Slonczewski–Weiss–McClure bands and their few-layer limits

The Slonczewski–Weiss–McClure model gives the four π bands of a Bernal stack of honeycomb layers near a vertical edge of the Brillouin zone in terms of seven energies, γ0 to γ5 and Δ. When hopping is restricted to adjacent layers, the same 4 × 4 matrix, taken at discrete vertical wave numbers, gives the bands of a stack of N layers.

1. Premises and conventions

Geometry. Layer j is a honeycomb lattice with lattice constant a at height z = jc/2, so the infinite stack has the vertical period c. The in-plane bond vectors are

δ1 = (0, a/√3), δ2 = (a/2, −a/(2√3)), δ3 = (−a/2, −a/(2√3)).

Their sum is zero and their differences are lattice vectors. An odd layer has sites A at the lattice points and sites B displaced from them by δ1. An even layer has sites A′ at the lattice points and sites B′ displaced by −δ1. The sites A and A′ form vertical chains and are called dimer sites; B and B′ are non-dimer sites.

Hamiltonian. Each site carries one pz orbital, the orbitals are orthonormal, and the electrons are independent. The Hamiltonian Ĥ does not act on spin. Its matrix elements are real and have the following values, all others being zero.

Nearest neighbours in a layer, A–B and A′–B′: −γ0
Adjacent layers, vertical pair A–A′: γ1
Adjacent layers, B–B′ at lateral distance a/√3: γ3
Adjacent layers, A–B′ and A′–B at lateral distance a/√3: γ4
Two layers apart, vertical pairs B–B and B′–B′: γ2/2
Two layers apart, vertical pairs A–A and A′–A′: γ5/2
On-site energy of a non-dimer site: γ2
On-site energy of a dimer site: Δ + γ5

The last two entries fix the zero of energy and define Δ. We take γ0 > 0, γ1 > 0 and γ3 ≥ 0.

Wave vectors. The in-plane wave vector is q = K + (kx, ky), where K = (4π/(3a), 0) is a corner of the hexagonal zone and kx + iky = k exp(iφ). The edge H–K–H is the line k = 0, −π/c ≤ kz ≤ π/c, with the point K at kz = 0 and the points H at kz = ±π/c. We assume ka ≪ 1 and keep the matrix elements to first order in ka. The abbreviations are

v = √3 aγ0/(2ħ), v3 = √3 aγ3/(2ħ), ε = ħvk,
η3 = γ3/γ0 = v3/v, η4 = γ4/γ0, Γ = 2cos(kz c/2).

2. Results

Result 1 (infinite stack). On H–K–H the energies are

E1 = Δ + γ1Γ + γ5Γ²/2,
E2 = Δ − γ1Γ + γ5Γ²/2,
E3 = γ2Γ²/2,   (1)

and E3 is twofold degenerate apart from spin. For γ3 = 0 the four bands near the edge are

E = (E1,2 + E3)/2 + s√[(E1,2 − E3)²/4 + (ħvk)²(1 ∓ γ4Γ/γ0)²].   (2)

The upper sign goes with E1 and the lower sign with E2, while s = ±1 is chosen independently.

Result 2 (N layers). Let γ2 = γ5 = 0. The bands of an N-layer stack, two per layer, are those of independent bilayers in which γ1, γ3 and γ4 are each multiplied by

Γr = 2cos(rπ/(N + 1)),   (3)

one bilayer for each integer r with 1 ≤ r ≤ N/2. For odd N there are in addition the two bands of a monolayer.

Results 3 to 5 concern the bilayer with γ2 = γ4 = γ5 = Δ = 0.

Result 3 (mass). For γ3 = 0 two bands touch at k = 0, and for ε ≪ γ1 they are parabolic:

E = ±(1/2)ħ²k²/m, m = γ1/(2v²).   (4)

Result 4 (Lifshitz energy). For γ3 > 0 these two bands touch at k = 0 and at three points with ε = η3γ1. The four pockets of constant energy around these points merge into one when |E| passes

EL = γ1η3²/(4 + η3²), which for v3 ≪ v is EL ≈ (γ1/4)(v3/v)².   (5)

Result 5 (biased gap). Let γ3 = 0, and add the potential energy +U/2 to the sites of one layer and −U/2 to those of the other, U being the total difference felt by an electron. The gap between the two middle bands is

Eg = |U|γ1/√(U² + γ1²).   (6)

3. The Bloch matrix

For each of the four sublattices form the normalised sum of its orbitals, each multiplied by the plane wave with wave vector (q, kz) evaluated at its own site. The element of Ĥ between sublattices X and Y is then a sum over the vectors that lead from one X site to the Y sites. Each term is a hopping energy times the plane-wave phase of that vector, and this phase is the product of a lateral and a vertical factor.

The lateral vectors from A to B and from A′ to B are δ1, δ2 and δ3. Their phases add up to

f = exp(iq·δ1) + exp(iq·δ2) + exp(iq·δ3) = exp(iqy a/√3) + 2cos(qx a/2) exp(−iqy a/(2√3)).   (7)

The vectors from A′ to B′ and from A to B′ are their negatives and give the complex conjugate f*. The offset from B to B′ is −2δ1 up to a lattice vector. Since 3δ1 = (δ1 − δ2) + (δ1 − δ3) is a lattice vector, this offset is equivalent to δ1, and the three shortest vectors from B to B′ again give f.

A hop to an adjacent layer can go up or down, which gives the vertical factor exp(ikz c/2) + exp(−ikz c/2) = Γ. A hop across two layers gives 2cos(kz c). Because 1 + cos(kz c) = Γ²/2, the diagonal elements are

γ2 + γ2 cos(kz c) = γ2Γ²/2 = E3 on B and B′,
Δ + γ5 + γ5 cos(kz c) = Δ + γ5Γ²/2 = ED on A and A′,

where the second line defines ED. Put u = −γ0f*, so that γ3f = −η3u* and γ4f = −η4u*. In the order A, B, A′, B′ the rows of the Bloch matrix are

( ED, u*, γ1Γ, −η4Γu )
( u, E3, −η4Γu, −η3Γu* )
( γ1Γ, −η4Γu*, ED, u )
( −η4Γu*, −η3Γu, u*, E3 ).   (8)

At q = K the cosine in (7) is cos(2π/3) = −1/2, so f vanishes. The derivatives there are ∂f/∂qx = −√3 a/2 and ∂f/∂qy = i√3 a/2. To first order in ka, therefore, f = −(√3 a/2)(kx − iky) and

u = ħv(kx + iky) = ε exp(iφ).   (9)

The hopping energies are real, so reversing the whole wave vector turns (8) into its complex conjugate, which has the same eigenvalues. The bands near the corner −K thus follow from those near K by reversing (kx, ky).

4. Bands of the infinite stack: proof of Result 1

Multiply the Bloch state B by exp(iφ) and the state B′ by exp(−iφ). The elements A–B and A′–B′ both become ε, and the elements A–B′ and A′–B both become −η4Γε. The element B–B′ becomes −t exp(−3iφ), with t = η3Γε, and now carries the whole dependence on the angle.

With these rephased states form A± = (A ± A′)/√2 and B± = (B ± B′)/√2. The nonzero elements of Ĥ in the new basis, apart from Hermitian conjugates, are

⟨A±|Ĥ|A±⟩ = ED ± γ1Γ = E1,2,
⟨B±|Ĥ|B±⟩ = E3 ∓ t cos 3φ,
⟨A±|Ĥ|B±⟩ = ε(1 ∓ η4Γ),
⟨B+|Ĥ|B−⟩ = −it sin 3φ.   (10)

On the edge ε and t vanish and the matrix is diagonal. The states A+ and A− have the energies E1 and E2, and both non-dimer states have the energy E3. This proves (1).

Off the edge, (10) describes a chain A+, B+, B−, A−, made of two 2 × 2 blocks joined by one element between the inner states. Expand the determinant of E − Ĥ for such a chain. It equals the product of the two block determinants, minus the squared modulus of the joining element times the two outer diagonal entries. The secular equation is therefore

D+D− − (E − E1)(E − E2) t² sin² 3φ = 0,
D± = (E − E1,2)(E − E3 ± t cos 3φ) − ε²(1 ∓ η4Γ)².   (11)

The angle enters through 3φ, so the bands have threefold symmetry about the edge. Reversing the sign of γ3 has the same effect on (11) as turning φ by π/3.

For γ3 = 0 we have t = 0, and (11) splits into the two quadratic equations

(E − E1,2)(E − E3) = ε²(1 ∓ η4Γ)².

Their roots are (2), which completes the proof.

By (1), the level E3 runs from 0 at H to 2γ2 at K, so its width along the edge is 2|γ2|. The splitting E1 − E2 runs from 0 at H to 4γ1 at K. In the planes kz = ±π/c we have Γ = 0, and both quadratic equations give E = Δ/2 ± √(Δ²/4 + ε²), which is a cone for Δ = 0.

Where ε|1 ∓ η4Γ| ≪ |E1,2 − E3|, expansion of the square root in (2) gives the two bands that start from E3 as

E ≈ E3 + ε²(1 ∓ η4Γ)²/(E3 − E1,2).   (12)

Their curvatures have opposite signs when E3 lies between E2 and E1, provided neither numerator vanishes.

5. The finite stack: proof of Result 2

Let j run from 1 to N and put γ2 = γ5 = 0. The in-plane wave vector is still conserved. Collect the amplitudes on the dimer and the non-dimer site of layer j, in this order, in a two-component column ψj. The lateral sums of Section 3 give three 2 × 2 matrices, written row by row:

ho = [(Δ, u*), (u, 0)],
he = [(Δ, u), (u*, 0)],
V = [(γ1, −η4u), (−η4u, −η3u*)].   (13)

Here ho acts within an odd layer and he within an even layer. The matrix V has its rows on an odd layer and its columns on an adjacent even layer. It is the same for the neighbour above and the neighbour below, because all even layers have the same lateral positions. The eigenvalue problem reads

Eψj = ho ψj + V(ψj−1 + ψj+1) for odd j,
Eψj = he ψj + V†(ψj−1 + ψj+1) for even j,   (14)

where j − 1 and j + 1 are layer indices. The absence of layers outside the stack is expressed by setting ψ to zero at j = 0 and j = N + 1.

Try ψj = χo sin jθ on odd layers and ψj = χe sin jθ on even layers, with constant columns χo and χe. The condition at j = 0 holds for any θ, and the condition at j = N + 1 holds for θ = rπ/(N + 1) with integer r. The identity

sin (j − 1)θ + sin (j + 1)θ = 2cos θ sin jθ

shows that (14) is satisfied if

Eχo = ho χo + Γr Vχe,
Eχe = he χe + Γr V†χo.   (15)

This is the eigenvalue problem of the matrix (8) with Γ replaced by Γr. For N = 2 we have Γ1 = 2cos(π/3) = 1, so the bilayer is described by (8) with Γ = 1. Since V is linear in γ1, γ3 and γ4, equation (15) is a bilayer problem with these three energies multiplied by Γr.

It remains to count the states. The N sequences sin jθ with r = 1, …, N are eigenvectors of the real symmetric matrix that links adjacent layers. Their eigenvalues Γr are distinct, so they form an orthogonal basis. Replacing r by N + 1 − r turns θ into π − θ, which keeps the sequence on odd layers and reverses its sign on even layers.

The half-sum and half-difference of such a pair are therefore the odd-layer and even-layer parts of one sequence, and these are the parts that multiply χo and χe. Each r with 1 ≤ r ≤ N/2 thus supplies four independent states. For even N this accounts for all the bands, two per layer.

For odd N the value r = (N + 1)/2 has no partner. It has θ = π/2 and Γr = 0, and its sequence vanishes on the even layers. The first line of (15) reduces to Eχo = ho χo, the monolayer problem, with

E = Δ/2 ± √(Δ²/4 + ε²).

These two bands and the four from each of the (N − 1)/2 pairs again make two per layer, which completes the proof. Block r has the bands that the infinite stack with γ2 = γ5 = 0 has at kz = 2rπ/((N + 1)c).

6. The bilayer mass: proof of Result 3

Put Γ = 1 and γ2 = γ3 = γ4 = γ5 = Δ = 0. Then E1,2 = ±γ1 and E3 = 0, and (2) becomes

E = ±γ1/2 + s√(γ1²/4 + ε²).

The two bands in which both terms have the same sign start at ±γ1. The other two start at zero, and for ε < γ1/2 they have the expansion

E = ±[√(γ1²/4 + ε²) − γ1/2] = ±(ε²/γ1 − ε⁴/γ1³ + …).

Equating the leading term ħ²v²k²/γ1 to (1/2)ħ²k²/m gives m = γ1/(2v²), which is (4). The next term is smaller than the leading one by the factor (ε/γ1)².

7. Trigonal warping: proof of Result 4

Keep the bilayer of Section 6 but let γ3 > 0, so that t = η3ε. The two factors in (11) are

D± = E² − ε² − γ1t cos 3φ ± E(t cos 3φ − γ1).

Multiply them and subtract (E² − γ1²)t² sin² 3φ. The odd powers of E cancel and leave

E⁴ − SE² + P = 0,
S = γ1² + (2 + η3²)ε²,
P = ε²(ε² + 2η3γ1ε cos 3φ + η3²γ1²).   (16)

The four energies are ±Elow and ±Ehigh, with

Elow² = [S − √(S² − 4P)]/2, Ehigh² = [S + √(S² − 4P)]/2.   (17)

The middle bands touch where P = 0. Since P = ε²|ε + η3γ1 exp(3iφ)|², this happens at ε = 0 and at ε = η3γ1 with cos 3φ = −1. The latter condition gives three satellite points, on the rays φ = π/3, π and 5π/3.

At fixed ε the quantity S is constant, and Elow increases with P and hence with cos 3φ. On each circle around the edge, Elow is therefore smallest on these three rays. There sin 3φ = 0, and the equation D+ = 0 reads

(γ1 − E)(η3ε − E) = ε²,   (18)

while the roots of D− are the negatives of its roots. The sum of the two roots of (18), γ1 + η3ε, is positive, so the lower root λ has the smaller modulus. Hence Elow = |λ|, where

λ = (γ1 + η3ε)/2 − √[(γ1 − η3ε)²/4 + ε²].

The product of the roots is ε(η3γ1 − ε). Thus λ is positive between the central point and the satellite, and negative beyond the satellite. The square root is the length of a vector that moves, linearly in ε, along a line that misses the origin, so it is strictly convex. It follows that λ is strictly concave, with a single maximum between its two zeros. This point is a maximum of Elow along the ray and a minimum across it, that is, a saddle point.

To locate it, differentiate (18) with respect to ε and set dE/dε = 0. This gives η3(γ1 − E) = 2ε. Inserting ε = η3(γ1 − E)/2 in (18) and dividing by γ1 − E gives

η3²(γ1 − E)/2 − E = η3²(γ1 − E)/4.

The solution and the position of the saddle point are

EL = γ1η3²/(4 + η3²), εL = 2η3γ1/(4 + η3²).   (19)

The form γ1η3²/4 exceeds EL by the factor 1 + η3²/4, so it is the limit for v3 ≪ v.

Now consider the region of the plane in which Elow < E, for a given E > 0. Any of its points can be moved along its circle to the nearest of the three rays without leaving the region. For E > EL the region meets each ray in a single interval that starts at the origin, so it is connected. For E < EL it meets each ray in two intervals, and the circle ε = εL lies outside it. This circle separates the central pocket from the satellites.

The satellites are also separated from one another. On the intermediate rays, where cos 3φ = 1, the equation D+ = 0 gives

Elow = √[(γ1 + η3ε)²/4 + ε²] − |γ1 − η3ε|/2.

The square root is strictly convex and starts with slope η3/2, so this function increases with ε. It exceeds EL at ε = εL and therefore at all larger ε. There are thus four pockets below EL and one above. The spectrum (17) is symmetric about zero, so the same change occurs at −EL, which completes the proof.

8. The biased bilayer: proof of Result 5

With γ3 = γ4 = 0 the rephased states form the chain B, A, A′, B′ with the links ε, γ1, ε. The first two states have the energy U/2 and the last two −U/2. The chain rule for determinants of Section 4 gives

[(E − U/2)² − ε²][(E + U/2)² − ε²] − γ1²(E² − U²/4) = 0.

Ordered in powers of E, this is

E⁴ − (γ1² + U²/2 + 2ε²)E² + (ε² − U²/4)² + γ1²U²/4 = 0.

With Ω² = γ1² + U², its roots are

E² = γ1²/2 + U²/4 + ε² ± W, W = √(γ1⁴/4 + ε²Ω²).   (20)

The two middle bands belong to the minus sign. Substitute ε² = (W² − γ1⁴/4)/Ω² and complete the square in W:

E² = (W − Ω²/2)²/Ω² + γ1²U²/(4Ω²).   (21)

As ε grows from zero, W increases from γ1²/2 and passes through Ω²/2. The first term of (21) vanishes there, on the ring

ε² = U²(U² + 2γ1²)/(4Ω²).   (22)

On this ring the two bands have their extrema ±(1/2)γ1|U|/Ω, and the difference is (6). The premise ka ≪ 1 has to hold on the ring.

At k = 0 the middle bands lie at ±U/2, so for U ≠ 0 the gap is smaller than their separation at the zone corner. The gap tends to |U| for |U| ≪ γ1 and to γ1 for |U| ≫ γ1.

9. Masses, Lifshitz energies and gaps of N layers

Let γ2 = γ4 = γ5 = Δ = 0. By Result 2, the bilayer formulas apply to block r after the replacements γ1 → Γrγ1 and η3 → Γrη3. The mass for γ3 = 0 is

mr = Γrγ1/(2v²) = (γ1/v²) cos(rπ/(N + 1)).   (23)

For γ3 > 0 the distance of the satellites from the zone corner and the Lifshitz energy are

kr = Γr²η3γ1/(ħv), EL,r = Γr³η3²γ1/(4 + Γr²η3²).   (24)

The mass is thus proportional to Γr, the satellite distance to Γr², and the Lifshitz energy, for Γrη3 ≪ 1, to Γr³.

A potential energy of +U/2 on all odd layers and −U/2 on all even layers adds constants to ho and he, so the reduction to (15) still holds. For γ3 = 0, block r then has the gap

Eg,r = |U|Γrγ1/√(U² + Γr²γ1²).   (25)

The monolayer block of an odd stack is shifted by U/2 and keeps its cone, so such a stack has no overall gap in this potential.

For N = 3, a potential that varies linearly across the stack falls outside this reduction. The layer energies (U/2, 0, −U/2) turn the monolayer sequence (1, 0, −1) into U/2 times (1, 0, 1). The latter belongs to the block r = 1, so the two blocks are coupled.

10. Numerical illustration: five layers

Take a model stack with N = 5 and the assumed parameters a = 0.25 nm, γ0 = 3 eV, γ1 = 0.4 eV and γ3 = 0.3 eV, with γ2 = γ4 = γ5 = Δ = 0. All values below are properties of this model. The velocity is v = 9.87 × 10⁵ m/s, and η3 = 0.10.

Equation (3) gives Γ1 = 2cos(π/6) = √3 and Γ2 = 2cos(π/3) = 1, and r = 3 is the monolayer block with E = ±ħvk. The ten bands consist of this cone and two bilayer sets. Because Γ2 = 1, the values for r = 2 are also those of the bilayer itself. Equations (23) to (25) give the following, the last line being for an alternating potential with U = 0.1 eV.

Effective coupling Γrγ1: 0.693 eV for r = 1, 0.400 eV for r = 2
Mass mr for γ3 = 0, in free-electron masses: 0.0626 for r = 1, 0.0361 for r = 2
Satellite distance kr: 0.185 nm⁻¹ for r = 1, 0.0616 nm⁻¹ for r = 2
Lifshitz energy EL,r: 5.157 meV for r = 1, 0.9975 meV for r = 2
Its limiting form Γr³η3²γ1/4: 5.196 meV for r = 1, 1.000 meV for r = 2
Gap Eg,r for γ3 = 0: 99.0 meV for r = 1, 97.0 meV for r = 2

The outer satellites have ka = 0.046, in keeping with the premise ka ≪ 1. The two masses differ by the factor √3, while the two Lifshitz energies differ by the factor 5.17.

The decomposition can be compared with the full problem (14), which for five layers is a matrix of order ten. Take U = 0 and the saddle point of block 1, which by (19) lies at φ = π and ε = 59.55 meV. Direct diagonalisation gives the five positive eigenvalues

2.848, 5.157, 59.55, 408.8 and 698.0 meV,

together with their negatives. The first and fourth are Elow and Ehigh of (17) for block 2. The third equals ε and belongs to the monolayer cone. The fifth is Ehigh of block 1, and the second is its Lifshitz energy EL,1.

The saddle point appears as a hump of height EL,1 = 5.157 meV between the central touching point and the satellite at k1 = 0.185 nm⁻¹ when Elow of block 1 is plotted along ky = 0, with γ1 = 0.4 eV, γ3 = 0.3 eV and U = 0. Negative kx is the ray φ = π, and positive kx is the intermediate ray φ = 0, on which the band only rises. For γ3 = 0 the band is instead nearly parabolic, with the mass m1, and reaches zero only at k = 0.

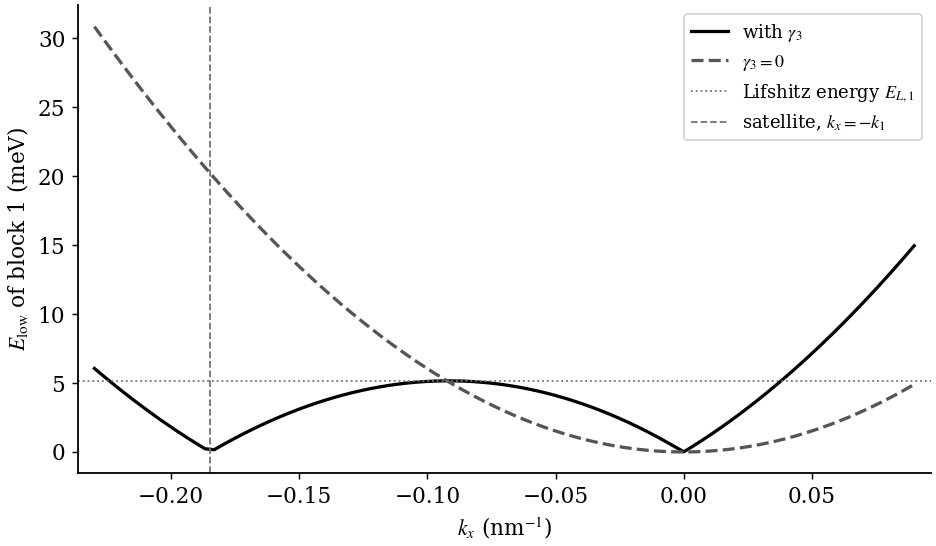

